# Electronic Hessian for real closed-shell orbital rotations

## Definitions and result

Take $2n$ electrons in a fixed, finite set of real orthonormal spatial orbitals $\phi_p$. The determinant $|\Phi\rangle$ has $n$ of them doubly occupied. Indices $i,j,k,l$ label occupied orbitals, $a,b$ virtual ones, and $p,q,r,s$ either kind. We use atomic units, hold the nuclei fixed and omit their constant repulsion.

The Hamiltonian is spin-free. Its one-electron integrals are $h_{pq}=h_{qp}$, and its two-electron integrals, in chemists' notation, are

$$
(pq|rs)=\iint \frac{\phi_p(\mathbf r_1)\phi_q(\mathbf r_1)\,\phi_r(\mathbf r_2)\phi_s(\mathbf r_2)}{r_{12}}\,d\mathbf r_1\,d\mathbf r_2=(qp|rs)=(rs|pq). \tag{1}
$$

The energy and the Fock matrix of $|\Phi\rangle$ are

$$
E_0=2\sum_k h_{kk}+\sum_{kl}\big[2(kk|ll)-(kl|kl)\big],\qquad
F_{pq}=h_{pq}+\sum_k\big[2(pq|kk)-(pk|qk)\big]. \tag{2}
$$

The orbitals need not solve the Hartree–Fock equations, so every block of $F$ may be full.

An orthogonal transformation within the occupied set multiplies $|\Phi\rangle$ by the square of its determinant, which is 1. A transformation within the virtual set does not act on $|\Phi\rangle$. We therefore take as parameters the real numbers $\kappa_{ai}$ that mix the two sets, and rotate both spins alike:

$$
\tilde\phi_p=\sum_q\phi_q\,(e^{X})_{qp},\qquad
X=\begin{pmatrix}0&-\kappa^{T}\\ \kappa&0\end{pmatrix}. \tag{3}
$$

The occupied block stands first. Since $X$ is antisymmetric, $e^X$ is orthogonal. The sign convention is such that $\tilde\phi_i=\phi_i+\sum_a\kappa_{ai}\phi_a$ to first order.

We write $\kappa$ for the rectangular matrix and $\boldsymbol\kappa$ for the same numbers as a column with compound index $ai$. The gradient $\mathbf g$ and the Hessian $\mathbf H$ are defined by the energy of the rotated determinant,

$$
E(\boldsymbol\kappa)=E_0+\mathbf g^T\boldsymbol\kappa+\tfrac12\,\boldsymbol\kappa^T\mathbf H\,\boldsymbol\kappa+O(\kappa^3),\qquad \mathbf H=\mathbf H^T. \tag{4}
$$

Both routes below lead to

$$
\boxed{\;
\begin{aligned}
g_{ai}&=4F_{ai},\\
H_{ai,bj}&=4\big[\delta_{ij}F_{ab}-\delta_{ab}F_{ij}+4(ai|bj)-(ab|ij)-(aj|bi)\big].
\end{aligned}\;} \tag{5}
$$

## Route 1: the double commutator

### The rotation as an operator

Let $\hat c^\dagger_{p\sigma}$ create an electron of spin $\sigma$ in $\phi_p$, and define $\hat E_{pq}=\sum_\sigma \hat c^\dagger_{p\sigma}\hat c_{q\sigma}$. The anticommutation relations give

$$
[\hat E_{pq},\hat E_{rs}]=\delta_{qr}\hat E_{ps}-\delta_{ps}\hat E_{rq}. \tag{6}
$$

The Hamiltonian is

$$
\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\big(\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps}\big).
$$

Introduce the anti-Hermitian operator

$$
\hat\kappa=\sum_{pq}X_{pq}\hat E_{pq}=\hat T-\hat T^\dagger,\qquad \hat T=\sum_{ai}\kappa_{ai}\hat E_{ai}.
$$

It obeys $[\hat\kappa,\hat c^\dagger_{p\sigma}]=\sum_q\hat c^\dagger_{q\sigma}X_{qp}$, so $e^{\hat\kappa}\hat c^\dagger_{p\sigma}e^{-\hat\kappa}$ creates an electron in the orbital $\tilde\phi_p$ of (3). Because $e^{\hat\kappa}$ leaves the empty state unchanged, the rotated determinant is $e^{\hat\kappa}|\Phi\rangle$. With $\langle\cdots\rangle$ for an expectation value in $|\Phi\rangle$, the Baker–Campbell–Hausdorff expansion gives

$$
E(\boldsymbol\kappa)=\langle e^{-\hat\kappa}\hat He^{\hat\kappa}\rangle
=E_0+\langle[\hat H,\hat\kappa]\rangle+\tfrac12\langle[[\hat H,\hat\kappa],\hat\kappa]\rangle+O(\kappa^3). \tag{7}
$$

### Reduction to matrix elements

The virtual orbitals are empty, so $\hat T^\dagger|\Phi\rangle=0$ and $\hat\kappa|\Phi\rangle=\hat T|\Phi\rangle$. All matrix elements are real, and the first-order term becomes

$$
\langle[\hat H,\hat\kappa]\rangle=\langle\hat H\hat T\rangle+\langle\hat T^\dagger\hat H\rangle=2\langle\hat H\hat T\rangle. \tag{8}
$$

For the second-order term we need $\hat\kappa^2|\Phi\rangle$. Equation (6) and $\hat E_{jb}|\Phi\rangle=0$ give

$$
\hat E_{jb}\hat E_{ai}|\Phi\rangle=(\delta_{ab}\hat E_{ji}-\delta_{ij}\hat E_{ab})|\Phi\rangle=2\delta_{ab}\delta_{ij}|\Phi\rangle .
$$

The singlet single excitations $\hat E_{ai}|\Phi\rangle/\sqrt2$ are therefore orthonormal, $\langle\hat T^\dagger\hat T\rangle=2\boldsymbol\kappa^T\boldsymbol\kappa$, and

$$
\hat\kappa^2|\Phi\rangle=\hat T^2|\Phi\rangle-2\,\boldsymbol\kappa^T\boldsymbol\kappa\,|\Phi\rangle. \tag{9}
$$

Now write out $[[\hat H,\hat\kappa],\hat\kappa]=\hat H\hat\kappa^2+\hat\kappa^2\hat H-2\hat\kappa\hat H\hat\kappa$. By (9), each of the first two terms has the expectation value $\langle\hat H\hat T^2\rangle-E_0\langle\hat T^\dagger\hat T\rangle$. The third has $2\langle\hat T^\dagger\hat H\hat T\rangle$, because $\langle\Phi|\hat\kappa=-\langle\Phi|\hat T^\dagger$. Their sum is

$$
\langle[[\hat H,\hat\kappa],\hat\kappa]\rangle
=2\langle\hat T^\dagger(\hat H-E_0)\hat T\rangle+2\langle\hat H\hat T^2\rangle
=4\,\boldsymbol\kappa^T(\mathbf A+\mathbf B)\,\boldsymbol\kappa, \tag{10}
$$

where the singlet matrices are defined as

$$
A_{ai,bj}=\tfrac12\langle\hat E_{ia}(\hat H-E_0)\hat E_{bj}\rangle,\qquad
B_{ai,bj}=\tfrac12\langle\hat H\hat E_{ai}\hat E_{bj}\rangle. \tag{11}
$$

Thus $\mathbf A$ is the matrix of $\hat H-E_0$ among the normalised singlet single excitations, and $\mathbf B$ couples $|\Phi\rangle$ to double excitations.

### Evaluation by Wick's theorem

Let capital indices denote spin orbitals, with $I,J$ occupied and $A,B$ virtual. Put $\langle PQ\|RS\rangle=(PR|QS)-(PS|QR)$, where the integrals include the sum over spin. With braces for normal order relative to $|\Phi\rangle$, the Hamiltonian reads

$$
\hat H-E_0=\sum_{PQ}F_{PQ}\{\hat c_P^\dagger\hat c_Q\}
+\tfrac14\sum_{PQRS}\langle PQ\|RS\rangle\{\hat c_P^\dagger\hat c_Q^\dagger\hat c_S\hat c_R\}.
$$

Here $F_{PQ}$ is diagonal in spin and has the spatial part (2). The nonzero contractions are $\langle\hat c_I^\dagger\hat c_J\rangle=\delta_{IJ}$ and $\langle\hat c_A\hat c_B^\dagger\rangle=\delta_{AB}$. By Wick's theorem an expectation value is the sum of all full contractions in which no two operators from the same pair of braces are joined. We need three such elements, and in them we set $I=i\sigma$, $A=a\sigma$, $J=j\tau$, $B=b\tau$.

**Determinant with a single excitation.** Two outer operators cannot saturate the four in the two-body term. The one-body term has one full contraction, so

$$
\langle\hat H\,\hat c_A^\dagger\hat c_I\rangle=F_{IA}=F_{ai}. \tag{12}
$$

**Two single excitations.** The one-body term has two full contractions, which give $\delta_{IJ}F_{AB}$ and $-\delta_{AB}F_{JI}$. The two-body term has four, each equal to $\tfrac14\langle AJ\|IB\rangle$ by the antisymmetry of the integral. After the spin integration,

$$
\langle\hat c_I^\dagger\hat c_A(\hat H-E_0)\hat c_B^\dagger\hat c_J\rangle
=\delta_{\sigma\tau}\big[\delta_{ij}F_{ab}-\delta_{ab}F_{ij}-(ab|ij)\big]+(ai|bj). \tag{13}
$$

**Determinant with a double excitation.** The four outer operators have no nonzero contraction among themselves, so each must be joined to the two-body term. The four ways of doing so each give $\tfrac14\langle IJ\|AB\rangle$, and

$$
\langle\hat H\,\hat c_A^\dagger\hat c_I\,\hat c_B^\dagger\hat c_J\rangle=(ai|bj)-\delta_{\sigma\tau}(aj|bi). \tag{14}
$$

### Spin sums

Summing (12) over $\sigma$ gives $\langle\hat H\hat T\rangle=2\sum_{ai}\kappa_{ai}F_{ai}$, and (8) then gives $g_{ai}=4F_{ai}$.

In the sums of (13) and (14) over $\sigma$ and $\tau$, a term with $\delta_{\sigma\tau}$ occurs twice and a term without it four times. With the factor $\tfrac12$ of (11),

$$
\begin{aligned}
A_{ai,bj}&=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}+2(ai|bj)-(ab|ij),\\
B_{ai,bj}&=2(ai|bj)-(aj|bi).
\end{aligned} \tag{15}
$$

By (1), both matrices are symmetric under $ai\leftrightarrow bj$. A symmetric matrix is fixed by its quadratic form, so comparing (7) and (10) with (4) yields

$$
\mathbf H=4(\mathbf A+\mathbf B),
$$

which is (5).

## Route 2: the idempotent density matrix

### The energy as a function of the density

Let $U=e^X$, and define the density matrix per spin in the unrotated orbitals, $D_{pq}=\sum_kU_{pk}U_{qk}$. It is a symmetric projector of rank $n$:

$$
D=UD_0U^T,\qquad D^2=D,\qquad D_0=\begin{pmatrix}1&0\\0&0\end{pmatrix}.
$$

The energy formula in (2) holds for any closed-shell determinant of real orthonormal orbitals, and so for the rotated one. Inserting (3) into its three sums gives $\operatorname{tr}(hD)$ for the one-electron sum, $\sum(pq|rs)D_{pq}D_{rs}$ for the Coulomb sum and $\sum(pr|qs)D_{pq}D_{rs}$ for the exchange sum. Hence

$$
E[D]=2\operatorname{tr}(hD)+\operatorname{tr}\big(D\,G[D]\big),\qquad
G[M]_{pq}=\sum_{rs}\big[2(pq|rs)-(pr|qs)\big]M_{rs}. \tag{16}
$$

The map $G$ is linear, and $F=h+G[D_0]$. For symmetric matrices $M$ and $N$, (1) shows that $G[M]$ is symmetric and that $\operatorname{tr}(M\,G[N])=\operatorname{tr}(N\,G[M])$.

Put $D=D_0+\Delta$. The two cross terms in (16) are equal and combine with $h$ to form $F$:

$$
E[D_0+\Delta]=E_0+2\operatorname{tr}(F\Delta)+\operatorname{tr}\big(\Delta\,G[\Delta]\big). \tag{17}
$$

Nothing has been truncated in (17), because (16) is quadratic in $D$.

### What idempotency requires

Divide the change of density into occupied and virtual blocks,

$$
\Delta=\begin{pmatrix}\Delta_{oo}&Z^T\\ Z&\Delta_{vv}\end{pmatrix}.
$$

The diagonal blocks of $D^2=D$ are

$$
\Delta_{oo}+\Delta_{oo}^2=-Z^TZ,\qquad \Delta_{vv}-\Delta_{vv}^2=ZZ^T.
$$

Near $\Delta=0$ these equations fix both diagonal blocks in terms of $Z$. Iterating them once gives

$$
\Delta_{oo}=-Z^TZ+O(Z^4),\qquad \Delta_{vv}=ZZ^T+O(Z^4). \tag{18}
$$

A first-order mixing $Z$ thus moves an occupation $\operatorname{tr}(Z^TZ)$ per spin from the occupied to the virtual space at second order.

To relate $Z$ to $\kappa$, expand $D=D_0+[X,D_0]+\tfrac12[X,[X,D_0]]+O(\kappa^3)$. The first commutator has the off-diagonal blocks $\kappa$ and $\kappa^T$ and vanishing diagonal blocks. The second consists of products of two such off-diagonal matrices and is block diagonal. Therefore $Z=\kappa+O(\kappa^3)$, and (18) gives $\Delta=\Delta^{(1)}+\Delta^{(2)}+O(\kappa^3)$ with

$$
\Delta^{(1)}=\begin{pmatrix}0&\kappa^T\\ \kappa&0\end{pmatrix},\qquad
\Delta^{(2)}=\begin{pmatrix}-\kappa^T\kappa&0\\0&\kappa\kappa^T\end{pmatrix}. \tag{19}
$$

### Collecting orders

The first-order part of (17) is

$$
2\operatorname{tr}\big(F\Delta^{(1)}\big)=4\sum_{ai}F_{ai}\kappa_{ai},
$$

so $g_{ai}=4F_{ai}$. One factor 2 counts the spins and the other counts the two off-diagonal blocks.

The second-order part has two terms. The first is the unchanged Fock matrix acting on the second-order density:

$$
2\operatorname{tr}\big(F\Delta^{(2)}\big)
=2\sum_{abi}F_{ab}\kappa_{ai}\kappa_{bi}-2\sum_{aij}F_{ij}\kappa_{ai}\kappa_{aj}
=2\sum_{ai,bj}\kappa_{ai}\big[\delta_{ij}F_{ab}-\delta_{ab}F_{ij}\big]\kappa_{bj}. \tag{20}
$$

The second contains $G[\Delta^{(1)}]$, the first-order change of the Fock matrix. In the sum over $r,s$ in (16), the pairs $(r,s)=(b,j)$ and $(j,b)$ both carry $\kappa_{bj}$, so

$$
G[\Delta^{(1)}]_{ai}=\sum_{bj}\big[2(ai|bj)-(ab|ij)+2(ai|jb)-(aj|ib)\big]\kappa_{bj}.
$$

By (1) the two Coulomb integrals are equal, and $(aj|ib)=(aj|bi)$. The trace with $\Delta^{(1)}$ takes equal contributions from the $ai$ and $ia$ elements:

$$
\operatorname{tr}\big(\Delta^{(1)}G[\Delta^{(1)}]\big)
=2\sum_{ai,bj}\kappa_{ai}\big[4(ai|bj)-(ab|ij)-(aj|bi)\big]\kappa_{bj}. \tag{21}
$$

By (4), the sum of (20) and (21) equals $\tfrac12\boldsymbol\kappa^T\mathbf H\boldsymbol\kappa$. Both brackets are symmetric under $ai\leftrightarrow bj$, so $\mathbf H$ is four times their sum. This is again (5).

## The Newton step

Let $E_2$ be the expansion (4) cut off after the quadratic term, and let $\mathbf H$ be invertible. Then $E_2$ is stationary at

$$
\boldsymbol\kappa_N=-\mathbf H^{-1}\mathbf g. \tag{22}
$$

Completing the square gives

$$
E_2(\boldsymbol\kappa)=E_0-\tfrac12\,\mathbf g^T\mathbf H^{-1}\mathbf g+\tfrac12(\boldsymbol\kappa-\boldsymbol\kappa_N)^T\mathbf H\,(\boldsymbol\kappa-\boldsymbol\kappa_N). \tag{23}
$$

If $\mathbf H$ is positive definite, $\boldsymbol\kappa_N$ minimises $E_2$ and lowers it by $\tfrac12\mathbf g^T\mathbf H^{-1}\mathbf g$. The lowering of $E$ itself differs from this by the $O(\kappa^3)$ remainder of (4).

Rotations within the occupied set and within the virtual set leave $|\Phi\rangle$ unchanged, so we may choose orbitals with $F_{ij}=\varepsilon_i\delta_{ij}$ and $F_{ab}=\varepsilon_a\delta_{ab}$. If the three explicit two-electron terms of (5) are dropped, while those inside $F$ are kept, the Hessian becomes the diagonal matrix $4(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}$. For $\varepsilon_a\ne\varepsilon_i$ the step is then

$$
\kappa_{ai}=-\frac{F_{ai}}{\varepsilon_a-\varepsilon_i}. \tag{24}
$$

Writing $e^{-X}$ in (3) would reverse the signs of $\mathbf g$ and of the step (24), and would leave $\mathbf H$ and the resulting orbitals unchanged.

## Example: H⁻ in a double-zeta basis

### Basis and integrals

Place two normalised Slater functions $\chi_\mu=(\zeta_\mu^3/\pi)^{1/2}e^{-\zeta_\mu r}$ on a nucleus of unit charge. The exponents are assumed model parameters, $\zeta_1$ = 1.0 and $\zeta_2$ = 0.4 in inverse bohr, and all numbers below belong to this two-function model.

With $u=\zeta_\mu+\zeta_\nu$, radial integration gives the overlap and the one-electron integrals,

$$
S_{\mu\nu}=\frac{8(\zeta_\mu\zeta_\nu)^{3/2}}{u^3},\qquad
h_{\mu\nu}=\tfrac12S_{\mu\nu}\,(\zeta_\mu\zeta_\nu-u).
$$

The product $\chi_\mu\chi_\nu$ is $S_{\mu\nu}$ times the normalised density $u^3e^{-ur}/8\pi$, whose potential is $[1-(1+ur/2)e^{-ur}]/r$. Integrating this potential over a second such density, with $v=\zeta_\lambda+\zeta_\eta$, gives

$$
(\mu\nu|\lambda\eta)=S_{\mu\nu}S_{\lambda\eta}\,\frac{uv\,(u^2+3uv+v^2)}{2(u+v)^3}.
$$

The overlap is $S_{12}$ = 0.7376. The combinations $\phi_\pm=(\chi_1\pm\chi_2)/\sqrt{2(1\pm S_{12})}$ are orthonormal, and we take the occupied and the virtual orbital as

$$
\phi_i=\cos\theta\,\phi_++\sin\theta\,\phi_-,\qquad
\phi_a=-\sin\theta\,\phi_++\cos\theta\,\phi_- .
$$

There is one rotation parameter, and (3) sends $\theta$ to $\theta+\kappa$.

### The Hessian for one pair of orbitals

With one occupied orbital, (2) gives

$$
F_{ii}=h_{ii}+(ii|ii),\qquad F_{ai}=h_{ai}+(ai|ii),\qquad F_{aa}=h_{aa}+2(aa|ii)-(ai|ai),
$$

and (5) becomes

$$
g=4F_{ai},\qquad H=4\big[F_{aa}-F_{ii}+3(ai|ai)-(aa|ii)\big]. \tag{25}
$$

The same values follow from the energy of two electrons in the orbital $x\phi_i+y\phi_a$, where $x=\cos\kappa$ and $y=\sin\kappa$:

$$
\begin{aligned}
E={}&2\big[x^2h_{ii}+2xy\,h_{ai}+y^2h_{aa}\big]+x^4(ii|ii)+4x^3y\,(ai|ii)\\
&+x^2y^2\big[2(aa|ii)+4(ai|ai)\big]+4xy^3(ai|aa)+y^4(aa|aa).
\end{aligned}
$$

At $\kappa=0$ its first derivative is $4[h_{ai}+(ai|ii)]$ and its second is $4[h_{aa}-h_{ii}-(ii|ii)+(aa|ii)+2(ai|ai)]$. Inserting the three Fock elements into (25) reproduces both.

### Newton iteration

Start at $\theta=0$. There the ingredients of (25), in hartree, are:

- $F_{ai}$ = 0.00887
- $F_{aa}-F_{ii}$ = 0.44886
- $(ai|ai)$ = 0.10249
- $(aa|ii)$ = 0.33501

Equation (15) gives $A$ = 0.31884 and $B$ = 0.10249 hartree, so $H=4(A+B)$ = 1.6854 hartree. Each step replaces $\theta$ by $\theta-g/H$, after which the integrals and the Fock matrix are rebuilt in the new orbitals.

| Step | $\theta$ (rad) | $E$ (hartree) | $g$ (hartree) | $H$ (hartree) |
|---|---|---|---|---|
| 0 | 0 | -0.486614538 | 0.0355 | 1.6854 |
| 1 | -0.021051 | -0.486986928 | −1.41 × 10⁻⁴ | 1.6976 |
| 2 | -0.020968 | -0.486986933 | −1.44 × 10⁻⁹ | 1.6976 |

For the first step, (23) predicts a lowering $g^2/2H$ of 3.734 × 10⁻⁴ hartree. The energy falls by 3.724 × 10⁻⁴ hartree, which agrees with the prediction to within one per cent.

The gradient vanishes at $\theta$ = -0.020968 rad. The Hessian there is 1.6976 hartree, which is positive, so this point is a local minimum among the real closed-shell determinants of the basis.

From $\theta=0$, the diagonal formula (24) gives a step of -0.019760 rad. The terms it drops, $3(ai|ai)-(aa|ii)$, amount to −0.0275 hartree. Their sum is negative, so in this model (24) overestimates the curvature and takes a shorter step than (22).

The steps (22) and (24) each go to the minimum of a parabola with the slope $g$ at $\theta=0$, and the figure compares both parabolas with the full energy for $\zeta_1$ = 1.0 and $\zeta_2$ = 0.4, all measured from the energy $E_0$ at $\theta=0$. With the Hessian $H$ = 1.6854 hartree, $E_2$ almost coincides with $E$ over this range. With the diagonal curvature $4(F_{aa}-F_{ii})$ = 1.7954 hartree, the parabola rises too soon, and its minimum falls short of the true one at $\theta$ = -0.020968 rad.

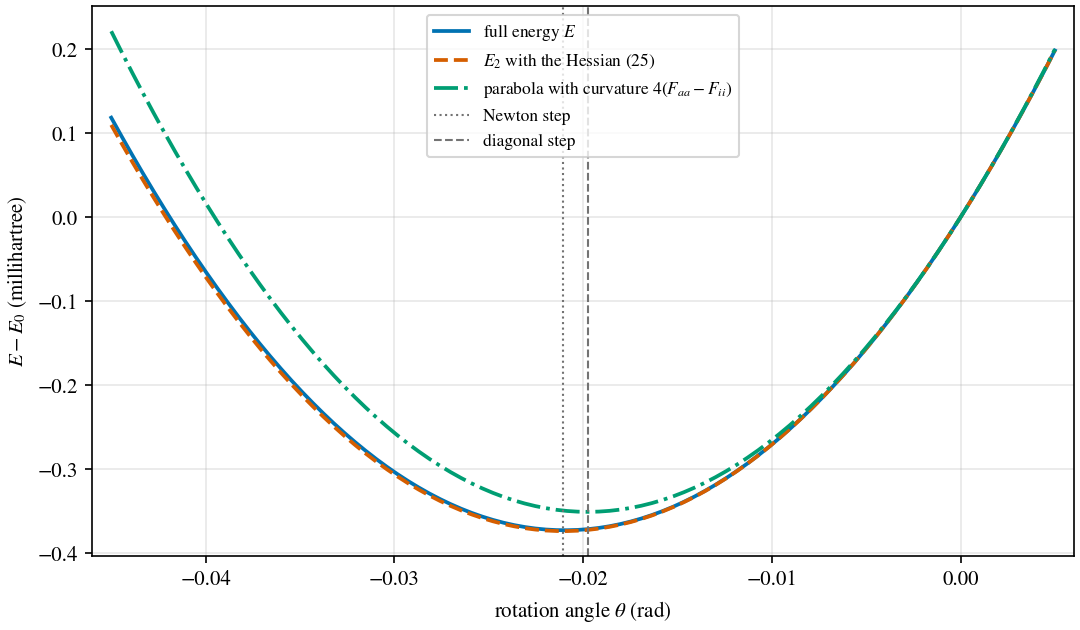

## What each route assumes

### Premises of both routes

- **A fixed orthonormal orbital space.** The integrals over the unrotated orbitals do not depend on $\kappa$, and the rotation stays inside the space they span. Completeness of the basis was not used.
- **A real, spin-free Hamiltonian with one- and two-electron terms.** The symmetries (1) make $\mathbf A$ and $\mathbf B$ symmetric in Route 1 and merge the two Coulomb integrals in Route 2.
- **One closed-shell determinant, with the same real rotation for both spins.** Complex rotations and rotations that differ between the spins lie outside (3). At a stationary point, $\mathbf g=0$, a positive definite Hessian (5) therefore establishes a local minimum among the real closed-shell determinants.
- **Derivatives taken at $\kappa=0$.** After a finite step, (5) applies with the integrals and the Fock matrix of the new orbitals.

Neither route uses $F_{ai}=0$ or a diagonal Fock matrix. Equation (5) thus holds at unconverged orbitals, where the Newton step needs it.

### Route 1

This route takes the energy to be the expectation value of the operator $\hat H$, and the rotation to be the unitary operator $e^{\hat\kappa}$. It uses the anticommutation relations, and Wick's theorem with a single determinant as the vacuum. It needs the energy formula (2) for the unrotated determinant alone.

Because it works with excited determinants, it gives $\mathbf A$ and $\mathbf B$ separately, as the matrix elements (11). The element $F_{ai}$ is absent from the Hessian because $\hat\kappa^2|\Phi\rangle$ in (9) has no singly excited part, so that (12) does not enter at second order.

### Route 2

This route takes the energy to be the quadratic function (16) of a symmetric idempotent matrix. It uses the linearity and the trace symmetry of $G$, and introduces no excited states or creation operators. It divides the Hessian differently: the Fock terms (20) come from the idempotency constraint, and the explicit integrals (21) come from the response of the Fock matrix. Here $F_{ai}$ is absent because $\Delta^{(2)}$ in (19) has no off-diagonal block.

The exponential enters this route through the single relation $Z=\kappa+O(\kappa^3)$. Any parametrisation of the projector that satisfies this relation has the Hessian (5). If instead $Z=\kappa+w(\kappa)+O(\kappa^3)$, with $w$ quadratic in $\kappa$, then (17) gains the second-order term $4\sum_{ai}F_{ai}w_{ai}=\mathbf g^T\mathbf w$. Away from a stationary point the Hessian therefore depends on the parametrisation, while at $\mathbf g=0$ all parametrisations that agree to first order give (5).